# Sub-gap defect absorption: from a constant photocurrent spectrum to the density of occupied states

## Problem

An undoped a-Si:H film is illuminated with photons of energy $E$ below the gap. Electrons are lifted from occupied gap states into the conduction band and carry a photocurrent, which is held constant by adjusting the photon flux.

(a) Show that $F(E)=\alpha nE$, with absorption coefficient $\alpha$ and refractive index $n$, is a convolution of the occupied defect density with the conduction band density.
(b) Invert the convolution for a step-like band and for a square-root band.
(c) Obtain the defect density from a set of flux readings.

## Conventions and premises

The depth $x\ge 0$ of a gap state is measured downwards from the conduction band edge, and the energy $\varepsilon\ge 0$ of a band state upwards from it. $N(x)$ is the number of electrons in gap states per volume and energy. $g_c(\varepsilon)$ is the number of band states per volume and energy for one spin direction. The elementary charge is $e>0$ and the free electron mass is $m$.

1. The conduction band states are empty, and the light leaves the occupation $N(x)$ unchanged.
2. The light is a weak, linearly polarised wave, uniform over the extent of a defect state. The local field equals the macroscopic field.
3. Transitions conserve spin. For a sample of volume $V$, the squared momentum matrix element along the polarisation, averaged over pairs of states at given $x$ and $\varepsilon$, is $M/V$, with $M$ independent of $x$ and $\varepsilon$.
4. Transitions from gap states to the band are the sole absorption process, and each one frees one electron. These electrons carry the photocurrent with a fixed mobility in a fixed applied field. Their lifetime $\tau$ is a function of their density $n_e$.
5. $N(x)$ is continuous and bounded in the range studied.

## Solution

### Step 1. What the constant photocurrent measures

At fixed mobility and field, a constant photocurrent means a constant $n_e$. In the steady state the generation rate is $G=n_e/\tau(n_e)$, so $G$ is constant too.

Let $\Phi$ be the photon flux that enters the film of thickness $d$, and let the light cross the film once. The mean generation rate is

$$G=\frac{\Phi}{d}\left(1-e^{-\alpha d}\right).$$

For $y=\alpha d>0$ we have $1-e^{-y}=\int_0^y e^{-s}\,ds$, and $1-s<e^{-s}<1$ for $s>0$. Hence $y-y^2/2<1-e^{-y}<y$. Replacing the bracket by $\alpha d$ therefore changes it by less than $(\alpha d)^2/2$, that is, by a fraction below $\alpha d/2$ of $\alpha d$. For $\alpha d\ll1$ this gives $G=\alpha\Phi$, and

$$\alpha(E)=\alpha_{\rm ref}\,\frac{\Phi_{\rm ref}}{\Phi(E)}, \tag{1}$$

where the subscript marks one photon energy at which $\alpha$ is known.

### Step 2. The convolution

Take the vector potential $A_0\cos\omega t$ along the polarisation, with $E=\hbar\omega$. The coupling linear in the field is $(e/m)\mathbf A\cdot\mathbf p$. The term in $A^2$ is uniform in space and does not connect orthogonal states. The part of the cosine that raises the electron energy has amplitude $A_0/2$. Fermi's golden rule gives, for one pair of states,

$$w=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m}\right)^2\frac{M}{V}\,\delta(x+\varepsilon-E),$$

because the electron rises by $x+\varepsilon$. There are $VN(x)\,dx$ initial electrons, and each has $Vg_c(\varepsilon)\,d\varepsilon$ final states of its own spin. Summing over pairs and dividing by $V$ gives the transition rate per volume

$$r=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m}\right)^2 M\,J(E),\qquad J(E)=\int_0^E N(x)\,g_c(E-x)\,dx .$$

The upper limit is $E$ because $\varepsilon=E-x$ cannot be negative.

The electric field amplitude is $\omega A_0$, so the time-averaged intensity in the medium is $I=\tfrac12 n\varepsilon_0c\,\omega^2A_0^2$. The power lost per volume is $\alpha I=\hbar\omega r$. Therefore

$$\alpha=\frac{\hbar\omega r}{I}=\frac{\pi e^2M}{n\varepsilon_0cm^2\omega}\,J(E).$$

Multiplication by $nE=n\hbar\omega$ removes the index and the frequency from the prefactor:

$$\boxed{F(E)=\alpha nE=K\int_0^E N(x)\,g_c(E-x)\,dx,\qquad K=\frac{\pi e^2\hbar M}{\varepsilon_0cm^2}} \tag{2}$$

This answers (a). The factor $E$ in $F$ follows from the constant momentum matrix element of premise 3.

### Step 3. Step-like band

Let $g_c(\varepsilon)=g_1$ for $\varepsilon\ge0$, and write $B=Kg_1$. Equation (2) becomes $F(E)=B\int_0^E N(x)\,dx$. Since $N$ is continuous, the fundamental theorem of calculus gives

$$\boxed{N(E)=\frac1B\,\frac{dF}{dE}} \tag{3}$$

The density at depth $x=E$ is read from the slope of $F$ at photon energy $E$.

### Step 4. Square-root band

Now let $g_c(\varepsilon)=g_1\sqrt{\varepsilon/\varepsilon_1}$, so that $g_1$ is the band density at the reference energy $\varepsilon_1$. Again $B=Kg_1$, and

$$F(E)=\frac{B}{\sqrt{\varepsilon_1}}\int_0^E N(y)\sqrt{E-y}\,dy. \tag{4}$$

Form the integral

$$H(E)=\int_0^E\frac{F(x)}{\sqrt{E-x}}\,dx .$$

Insert (4). The integrand is non-negative, so the order of integration over the region $0\le y\le x\le E$ may be exchanged:

$$H(E)=\frac{B}{\sqrt{\varepsilon_1}}\int_0^E N(y)\left[\int_y^E\sqrt{\frac{x-y}{E-x}}\,dx\right]dy .$$

In the bracket put $x=y+(E-y)\sin^2\theta$. The root becomes $\tan\theta$, and $dx=2(E-y)\sin\theta\cos\theta\,d\theta$. Thus

$$\int_y^E\sqrt{\frac{x-y}{E-x}}\,dx=2(E-y)\int_0^{\pi/2}\sin^2\theta\,d\theta=\frac{\pi}{2}(E-y).$$

The square-root kernel has turned into a linear one:

$$H(E)=\frac{\pi B}{2\sqrt{\varepsilon_1}}\int_0^E N(y)(E-y)\,dy .$$

Differentiate once. The boundary term vanishes because $E-y=0$ at $y=E$, so

$$\frac{dH}{dE}=\frac{\pi B}{2\sqrt{\varepsilon_1}}\int_0^E N(y)\,dy. \tag{5}$$

A second differentiation gives $N(E)$ itself:

$$\boxed{N(E)=\frac{2\sqrt{\varepsilon_1}}{\pi B}\,\frac{d^2}{dE^2}\int_0^E\frac{F(x)}{\sqrt{E-x}}\,dx} \tag{6}$$

If the band density is written as $g_c=\sqrt\varepsilon$, with its coefficient $g_1/\sqrt{\varepsilon_1}$ absorbed into $K$, the prefactor in (6) reads $2/(\pi K)$. This answers (b).

**Check with a linear density.** Let $N=ax$ with constant $a$. Equation (4) gives $F=\frac{4}{15}(B/\sqrt{\varepsilon_1})\,aE^{5/2}$. Then $H=\frac{\pi}{12}(B/\sqrt{\varepsilon_1})\,aE^3$, whose second derivative is $\frac{\pi}{2}(B/\sqrt{\varepsilon_1})\,aE$. Equation (6) returns $N=aE$, as it must.

### Step 5. A form suited to readings

Equation (6) asks for two derivatives. The cumulative density

$$Q(E)=\int_0^E N(x)\,dx$$

asks for one, since (5) gives $Q=(2\sqrt{\varepsilon_1}/\pi B)\,dH/dE$.

Integrate $H$ by parts. With $F(0)=0$ both boundary terms vanish, and

$$H(E)=2\int_0^E F'(x)\sqrt{E-x}\,dx .$$

Write $2\sqrt{E-x}=\int_x^E du/\sqrt{u-x}$ and exchange the integrations:

$$H(E)=\int_0^E du\int_0^u\frac{F'(x)}{\sqrt{u-x}}\,dx .$$

For bounded, piecewise continuous $F'$ the inner integral is continuous in $u$. Differentiation with respect to $E$ then gives

$$Q(E)=\frac{2\sqrt{\varepsilon_1}}{\pi B}\int_0^E\frac{F'(x)}{\sqrt{E-x}}\,dx. \tag{7}$$

Let the readings lie at $E_k=E_0+kh$ with spacing $h$, let $F=0$ up to $E_0$, and join the values $F_k$ by straight lines. On interval $j$ the slope is $(F_j-F_{j-1})/h$, and

$$\int_{E_{j-1}}^{E_j}\frac{dx}{\sqrt{E_k-x}}=2\sqrt h\left(\sqrt{k-j+1}-\sqrt{k-j}\right).$$

Equation (7) becomes the finite sum

$$\boxed{Q_k=\frac{4}{\pi B}\sqrt{\frac{\varepsilon_1}{h}}\sum_{j=1}^{k}(F_j-F_{j-1})\left(\sqrt{k-j+1}-\sqrt{k-j}\right)} \tag{8}$$

The mean density in interval $k$ is $\bar N_k=(Q_k-Q_{k-1})/h$. Interval means are used because straight-line interpolation makes $F'$ jump at the nodes. By (7), each jump adds to $Q$ a term proportional to $\sqrt{E-E_j}$ above the node, and the slope of that term diverges there.

For comparison, the step-like band (3) gives the interval mean $\bar N_k^{\rm step}=(F_k-F_{k-1})/(Bh)$.

### Step 6. Numerical illustration

Consider a model film of undoped a-Si:H with thickness 1000 nm. The flux readings in the table are made up for this exercise. At the highest photon energy, 1.4 eV, the absorption coefficient is given as 1.6 cm⁻¹. The following parameters are assumed:

- refractive index $n=$ 3.5, constant over the spectrum;
- $F=0$ up to $E_0=$ 0.8 eV;
- band reference energy $\varepsilon_1=$ 0.2 eV;
- absorption strength $B=$ 6 × 10⁻¹⁶ eV cm².

The spacing is $h=$ 0.1 eV. The largest value of $\alpha d/2$ is 8.0 × 10⁻⁵, which bounds the error of the linearisation in Step 1 as a fraction of $\alpha d$.

Since $N\ge0$, the condition $F(E_0)=0$ in (4) forces $N=0$ for $x<E_0$. The final states then reach at most $E_6-E_0=$ 0.6 eV into the band, and the square-root law is needed over that range.

Equation (1) gives $\alpha_k$, then $F_k=n\alpha_kE_k$, and (8) gives $Q_k$:

| $k$ | $E_k$ (eV) | $\Phi_k$ (cm⁻² s⁻¹) | $\alpha_k$ (cm⁻¹) | $F_k$ (eV cm⁻¹) | $Q_k$ (cm⁻³) |
|---|---|---|---|---|---|
| 1 | 0.9 | 2.90 × 10¹⁵ | 0.0552 | 0.174 | 5.22 × 10¹⁴ |
| 2 | 1.0 | 5.80 × 10¹⁴ | 0.276 | 0.966 | 2.59 × 10¹⁵ |
| 3 | 1.1 | 2.30 × 10¹⁴ | 0.696 | 2.68 | 6.29 × 10¹⁵ |
| 4 | 1.2 | 1.44 × 10¹⁴ | 1.11 | 4.67 | 8.99 × 10¹⁵ |
| 5 | 1.3 | 1.13 × 10¹⁴ | 1.42 | 6.44 | 1.02 × 10¹⁶ |
| 6 | 1.4 | 1.00 × 10¹⁴ | 1.60 | 7.84 | 1.03 × 10¹⁶ |

As a sample of the arithmetic, the second entry of the last column is

$$Q_2=\frac{4}{\pi B}\sqrt{\frac{\varepsilon_1}{h}}\left[F_1(\sqrt2-1)+(F_2-F_1)\right].$$

The interval means for the two band shapes are:

| Depth interval $k$ | $\bar N_k$, square-root band (cm⁻³ eV⁻¹) | $\bar N_k^{\rm step}$, step-like band (cm⁻³ eV⁻¹) |
|---|---|---|
| 1 | 5.22 × 10¹⁵ | 2.90 × 10¹⁵ |
| 2 | 2.07 × 10¹⁶ | 1.32 × 10¹⁶ |
| 3 | 3.70 × 10¹⁶ | 2.85 × 10¹⁶ |
| 4 | 2.70 × 10¹⁶ | 3.31 × 10¹⁶ |
| 5 | 1.20 × 10¹⁶ | 2.96 × 10¹⁶ |
| 6 | 1.53 × 10¹⁵ | 2.33 × 10¹⁶ |

With the square-root band, the largest mean density lies at depths between 1.0 and 1.1 eV. The step-like band places it one interval deeper, between 1.1 and 1.2 eV.

The last interval holds 1.5 % of the cumulative density for the square-root band and 18 % for the step-like band. These shares do not depend on $B$ or $\varepsilon_1$, which cancel in the ratios.

The mean density of occupied gap states in each depth interval is plotted against the depth $x$ for both band shapes, with $n=$ 3.5, $B=$ 6 × 10⁻¹⁶ eV cm² and, for the square-root band, $\varepsilon_1=$ 0.2 eV. The square-root result peaks first and falls close to zero in the last interval, while the step-like result peaks one interval deeper and remains high there.

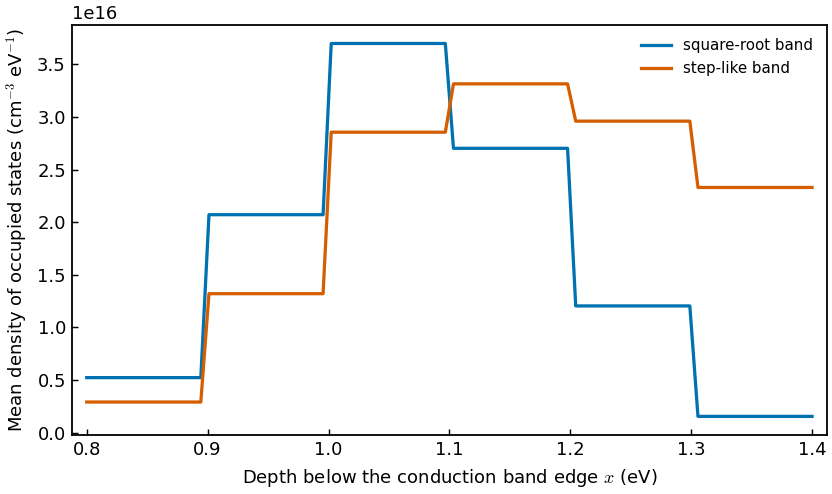

The difference follows from (4). Writing $\sqrt{E-y}=\frac12\int_y^E du/\sqrt{u-y}$ and differentiating as in Step 5 gives

$$\frac{dF}{dE}=\frac{B}{2\sqrt{\varepsilon_1}}\int_0^E\frac{N(y)}{\sqrt{E-y}}\,dy .$$

This slope stays positive at photon energies above the depth of the deepest defect, because the band density reached by the electrons keeps rising. Equation (3) reads that slope as further defects, whereas (6) removes it.

**Check by reconstruction.** Integrating (4) by parts, with $Q(0)=0$, gives

$$F(E)=\frac{B}{2\sqrt{\varepsilon_1}}\int_0^E\frac{Q(x)}{\sqrt{E-x}}\,dx .$$

Inserting $Q(x)$ from (7) for the interpolated spectrum returns $F_6=$ 7.84 eV cm⁻¹, in agreement with the table.

**Answer to (c).** For the model film with a square-root band, the density of occupied gap states down to a depth of 1.4 eV is

$Q_6=$ **1.03 × 10¹⁶ cm⁻³**.